# Direction of the induced dipole in a chain of atoms

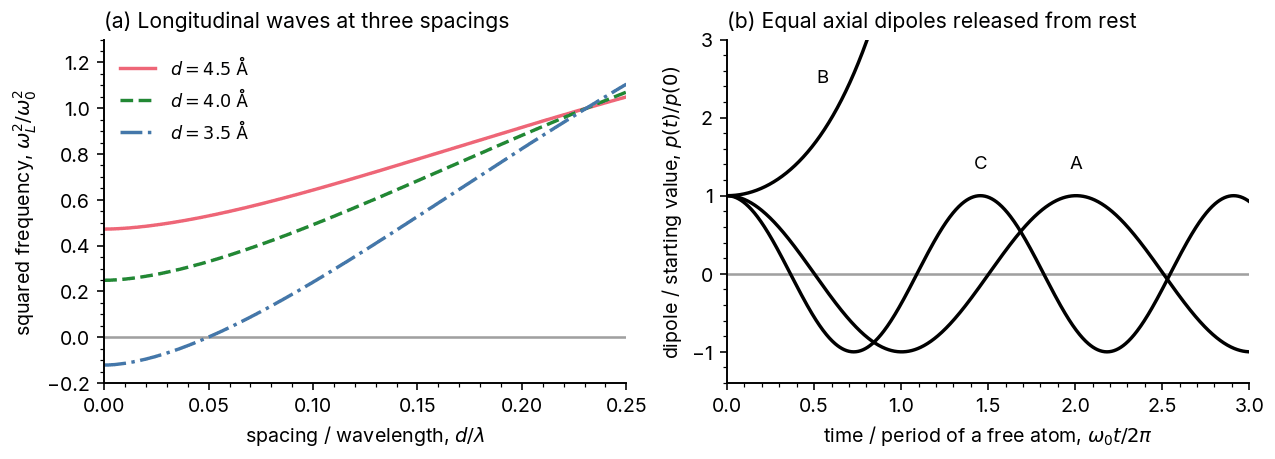

## Exercise

An infinite straight chain of fixed, identical atoms is modelled as undamped, isotropic harmonic point dipoles with instantaneous dipole coupling. An isolated atom has polarizability $\alpha=10$ Å$^3$ and frequency $\omega_0$. In (a), $\omega_L$ is the frequency of waves polarized along the axis, with wavelength $\lambda$. The curves in (b) belong to the three spacings $d$ of (a), in some order.

Among the chains whose unpolarized state is stable, choose the one most easily polarized along its axis by a static field. A weak, uniform static field is now applied to it at 45° to the axis. Which spacing does this chain have, and what angle do its induced dipoles make with the axis?

## Solution

**Axial response.** For a uniform field component $E_i$, the dipole component obeys

$$\ddot p_i=-\omega_i^2p_i+\alpha\omega_0^2E_i,$$

so the static polarizability is $\alpha_i=\alpha\,\omega_0^2/\omega_i^2$. The slowest oscillation therefore marks the largest axial response. In (b) that is A; B grows without turning back and is unstable. A returns to its first maximum after about 2.0 free-atom periods, giving

$$\frac{\omega_L^2}{\omega_0^2}\approx\frac{1}{2.0^2}=0.25,\qquad \alpha_L\approx4.0\,\alpha.$$

Equal dipoles mean $d/\lambda=0$. On the left edge of (a), this value belongs to the green dashed curve: $d=4.0$ Å.

**Transverse response.** At separation $r$, two parallel dipoles $p$ have interaction energy $-2p^2/r^3$ along the axis and $+p^2/r^3$ across it. Every pair thus shifts the squared transverse frequency $\omega_T^2$ by half as much as $\omega_L^2$, in the opposite direction:

$$\frac{\omega_T^2}{\omega_0^2}\approx1+\frac{1-0.25}{2}=1.375,\qquad \alpha_T\approx0.73\,\alpha.$$

**Angle.** At 45° the two field components are equal, so

$$\tan\psi=\frac{\alpha_T}{\alpha_L}=\frac{\omega_L^2}{\omega_T^2}\approx\frac{0.25}{1.375}=0.18,\qquad \psi\approx10^\circ.$$

The dipoles turn about 35° away from the field, towards the axis, although each isolated atom is isotropic. This is a result for point dipoles; in real atoms this close together, overlapping charge clouds would change the coupling.